\section*{Growth inhibition by segregating P in Ge CVD: parameters from growth data}

\subsection*{Model}

Premises for deposition from GeH$_4$ and PH$_3$:
\begin{itemize}
\item Each adsorption event needs two free sites and delivers one Ge or one P atom.
\item P occupies a fraction $\theta$ of the surface sites at random. All other sites are free; precursor ligands block none.
\item Adsorbed atoms leave the surface by incorporation alone.
\item Surface P and buried P are in exchange equilibrium, with ideal mixing and no further entropy change.
\end{itemize}

The adsorption fluxes are
\begin{equation}
J_{\rm D}=k_{\rm D}p_{\rm D}(1-\theta)^2,\qquad
J_{\rm S}=k_{\rm S}p_{\rm S}(1-\theta)^2 ,
\end{equation}
with D for dopant and S for host. In steady state each flux equals its burial flux. The P/Ge atom ratio $X$ of the film is therefore
\begin{equation}
X=\frac{J_{\rm D}}{J_{\rm S}}=\kappa\varphi,\qquad
\kappa=\frac{k_{\rm D}}{k_{\rm S}},\quad \varphi=\frac{p_{\rm D}}{p_{\rm S}} .
\end{equation}
The atomic fraction of P is $x=X/(1+X)$, so $X=x/(1-x)$.

Let $E_{\rm seg}>0$ be the energy released when a buried P atom and a surface Ge atom change places. At fixed film composition, the free energy per surface site in units of $k_{\rm B}T$ is, up to a constant,
\begin{equation}
f=\theta\ln\theta+(1-\theta)\ln(1-\theta)
-\theta\left(\frac{E_{\rm seg}}{k_{\rm B}T}+\ln X\right).
\end{equation}
Setting $df/d\theta=0$ gives
\begin{equation}
\frac{\theta}{1-\theta}=rX,\qquad r=e^{E_{\rm seg}/k_{\rm B}T}.
\end{equation}

Define $G$ as the Ge flux into the film divided by the atom density of pure Ge. Since $1-\theta=1/(1+rX)$,
\begin{equation}
G=\frac{G_0}{(1+rX)^2},
\end{equation}
where $G_0$ is the rate without dopant at the same $T$ and $p_{\rm S}$.

\subsection*{Problem}

The following readings are made for this exercise and rounded as data are. All runs share $T=650$ K and the same $p_{\rm S}$.

\begin{center}
\begin{tabular}{lccc}
Run & $\varphi$ (\%) & $X$ (\%) & $G$ (\AA/s)\\
\hline
0 & 0 & 0 & 2.02\\
A & 0.400 & 0.350 & 0.640\\
B & 0.200 & 0.177 & 1.06
\end{tabular}
\end{center}

Standard errors, all independent:
\begin{itemize}
\item $s_G=2$\% relative, for each $G$;
\item $s_x=2$\% relative, for each nonzero $X$;
\item $s_c=5$\% relative, for the calibration factor common to all $X$;
\item $s_T=5$ K, for the common temperature reading.
\end{itemize}
The values of $\varphi$ are taken as exact. Infer $G_0$, $\kappa$, $r$ and $E_{\rm seg}$ from runs 0 and A; test the model with run B.

\subsection*{Inversion}

Run 0 gives $G_0=2.02$ \AA/s. Run A then gives
\begin{equation}
u\equiv rX_A=\sqrt{G_0/G_A}-1=0.777,\qquad
\theta_A=\frac{u}{1+u}=0.437.
\end{equation}
Growth rates alone thus fix the product $r\kappa=u/\varphi_A$. The composition splits it:
\begin{equation}
\kappa=\frac{X_A}{\varphi_A}=0.875,\qquad
r=\frac{u}{X_A}=222,\qquad
E_{\rm seg}=k_{\rm B}T\ln r=0.303\ {\rm eV}.
\end{equation}

\subsection*{Error propagation}

To first order, differentiating $u$ gives
\begin{equation}
du=\frac{1+u}{2}\,(d\ln G_0-d\ln G_A).
\end{equation}
Hence
\begin{equation}
d\ln r=\frac{1+u}{2u}\,(d\ln G_0-d\ln G_A)-d\ln X_A .
\end{equation}
Independent errors add in quadrature:
\begin{equation}
s_{\ln r}^2=\frac{(1+u)^2}{2u^2}s_G^2+s_x^2+s_c^2,\qquad
s_{\ln\kappa}^2=s_x^2+s_c^2 .
\end{equation}
The results are $s_{\ln r}=6.3$\% and $s_{\ln\kappa}=5.4$\%. Calibration supplies 63\% of $s_{\ln r}^2$.

The factor $(1+u)/(2u)$ grows as $1/(2u)$ for $u\to0$ and falls to $1/2$ for $u\to\infty$. At fixed relative errors, stronger inhibition determines $r$ better.

The runs share one actual temperature, so an error in its reading leaves $r$ unchanged and enters through $k_{\rm B}T$:
\begin{equation}
s_E^2=(k_{\rm B}T)^2s_{\ln r}^2+(k_{\rm B}\ln r)^2s_T^2,\qquad
s_E=4.2\ {\rm meV}.
\end{equation}

\subsection*{Test with run B}

Put $q=\varphi_B/\varphi_A$. Then $rX_B=qu$ in the model, and
\begin{equation}
\frac{1}{\sqrt{G_B^{\rm pred}}}=\frac{1-q}{\sqrt{G_0}}+\frac{q}{\sqrt{G_A}},\qquad
G_B^{\rm pred}=1.05\ \text{\AA/s}.
\end{equation}
Differentiation gives
\begin{equation}
d\ln G_B^{\rm pred}=w_0\,d\ln G_0+w_A\,d\ln G_A,\quad
w_0=\frac{1-q}{1+qu},\quad w_A=\frac{q(1+u)}{1+qu}.
\end{equation}
The reading of run B adds its own error, so $\Delta=\ln(G_B/G_B^{\rm pred})$ has
\begin{equation}
s_\Delta=s_G\sqrt{1+w_0^2+w_A^2}=2.5\%.
\end{equation}
The data give $\Delta=1.1$\%, within one standard error.

The growth rate falls most steeply at small $\varphi$ and ever more slowly as $\varphi$ rises. The curve shows $G=G_0/(1+u\varphi/\varphi_A)^2$ at $T=650$ K and fixed $p_{\rm S}$, with $G_0$ and $u$ taken from runs 0 and A. It passes through these two readings by construction, while the reading of run B, which was not used for it, lies close to it.

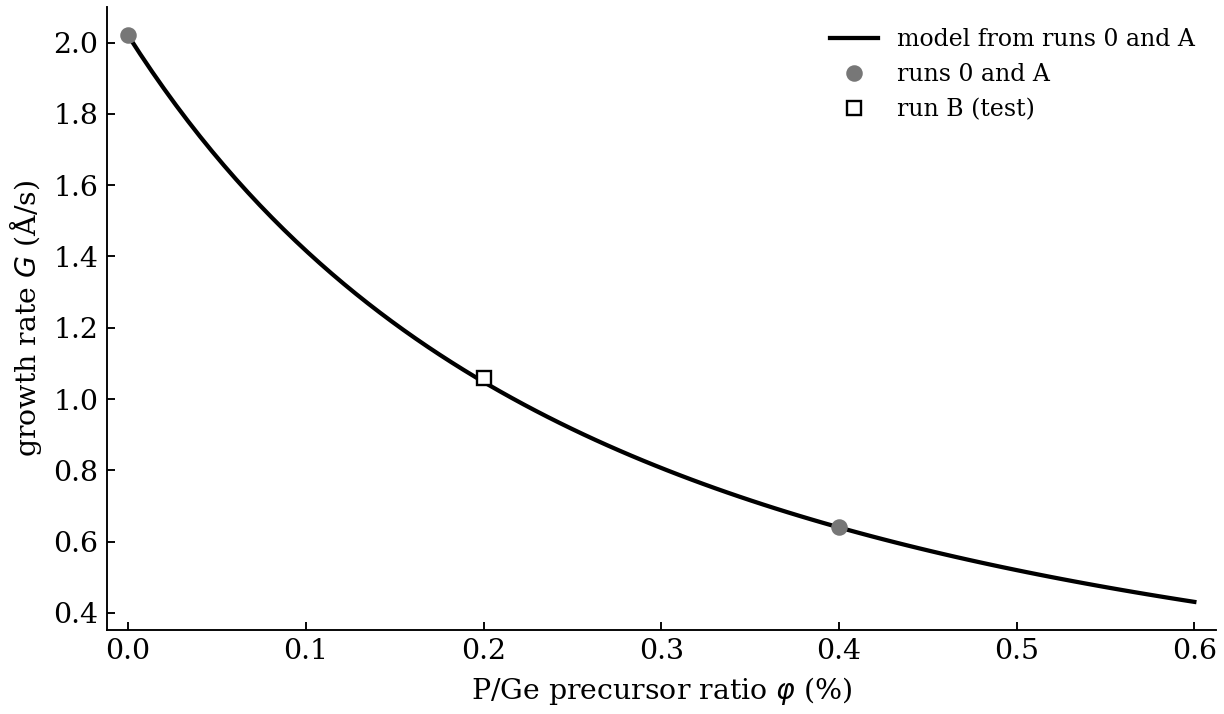

For composition, $\ln[X_B/(qX_A)]=1.1$\%, also within its standard error $\sqrt2\,s_x=2.8$\%. The calibration factor cancels in this ratio and is absent from $G_B^{\rm pred}$. Neither test can reveal a calibration error; it shifts $\ln r$ and $\ln\kappa$ by opposite amounts.

\subsection*{Result}

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\
\hline
$G_0$ (\AA/s) & 2.02 & 0.040\\
$\kappa$ & 0.875 & 0.047\\
$r$ & 222 & 14\\
$E_{\rm seg}$ (eV) & 0.303 & 0.0042
\end{tabular}
\end{center}

The energy rests on the entropy premise. If instead $r=A\,e^{E_{\rm seg}/k_{\rm B}T}$, the same data give $E_{\rm seg}=k_{\rm B}T\ln(r/A)$, and one temperature cannot separate $A$ from $E_{\rm seg}$.